# Why HCl has one stable bond length at J = 70, not two, and none at J = 90

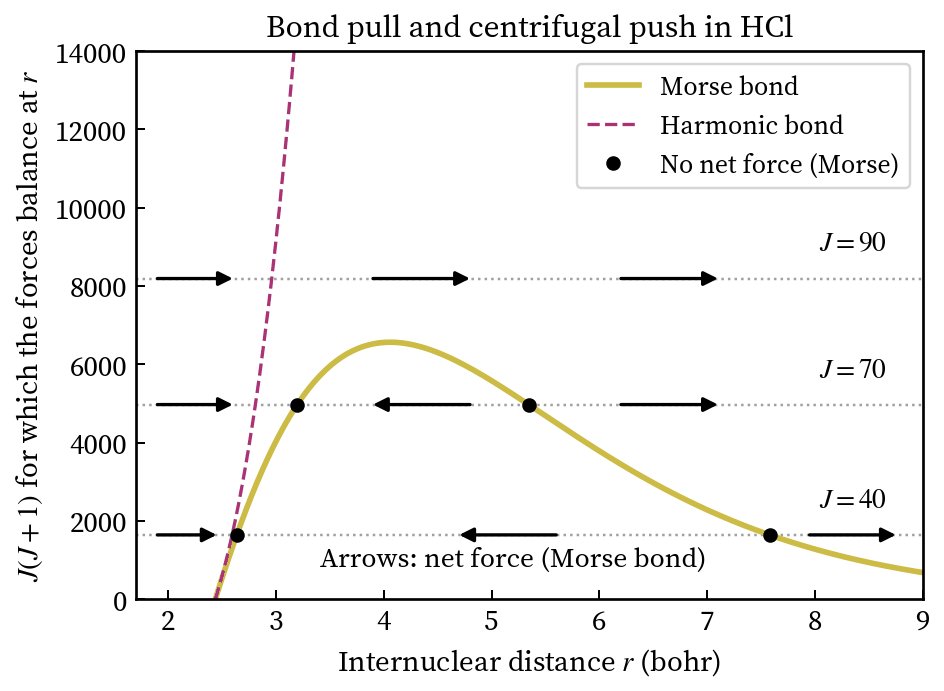

You took the two black dots on the $J=70$ line for two bond lengths, a short one and a long one, between which the molecule could choose. Both are points of zero net force, but only the left one holds the molecule together.

Follow the arrows on that line. Around the left dot they point towards it from both sides, so a small displacement is undone. Around the right dot they point away. Nuclei placed slightly inside it are pulled back towards the short bond; slightly outside, they fly apart. The right dot marks the top of a barrier.

The curve tells you this even without arrows. Its height is not an energy. It is the value of $J(J+1)$ needed for balance at distance $r$:

$$J(J+1)=\tfrac12 M r^3F(r),$$

where $F$ is the inward pull of the bond and $M$ the reduced mass in electron masses (energies in rydberg, lengths in bohr). At fixed $J$, the centrifugal push falls as $1/r^3$. Where the yellow curve rises, a small stretch leaves the pull stronger than the push, and the balance is stable. Where it falls, the push wins.

Stability therefore doesn't require a pull that grows with distance. You can check this on the figure. Since $F\propto J(J+1)/r^3$, divide height by $r^3$ at the left $J=70$ dot and again at the yellow maximum. The pull at the maximum is only about two thirds of that at the dot, yet every balance point on the way up is stable. The bond is weakening there, but the push weakens faster.

Now slide a horizontal line upwards from $J=70$. The two dots approach each other and merge at the maximum. Read its height and solve for $J$: you should get about 80. Beyond that there is no balance point at all, which is why every arrow on the $J=90$ line points right.

The dashed harmonic curve shows what is responsible. It still crosses the $J=90$ line, because a spring's pull keeps growing and $r^3F$ never turns over. Faster rotation would only stretch such a molecule. The stable bond length disappears because a real bond's pull eventually dies away faster than $1/r^3$.

Two limits on that 80. It belongs to a Morse model, whose constants come from a coupled-cluster potential curve near equilibrium, so the far side of the hill is the model's extrapolation. And this is a classical force balance: "stable" means stable against small displacements. Vibration and tunnelling through the barrier are left out, and they can break the molecule at a lower $J$.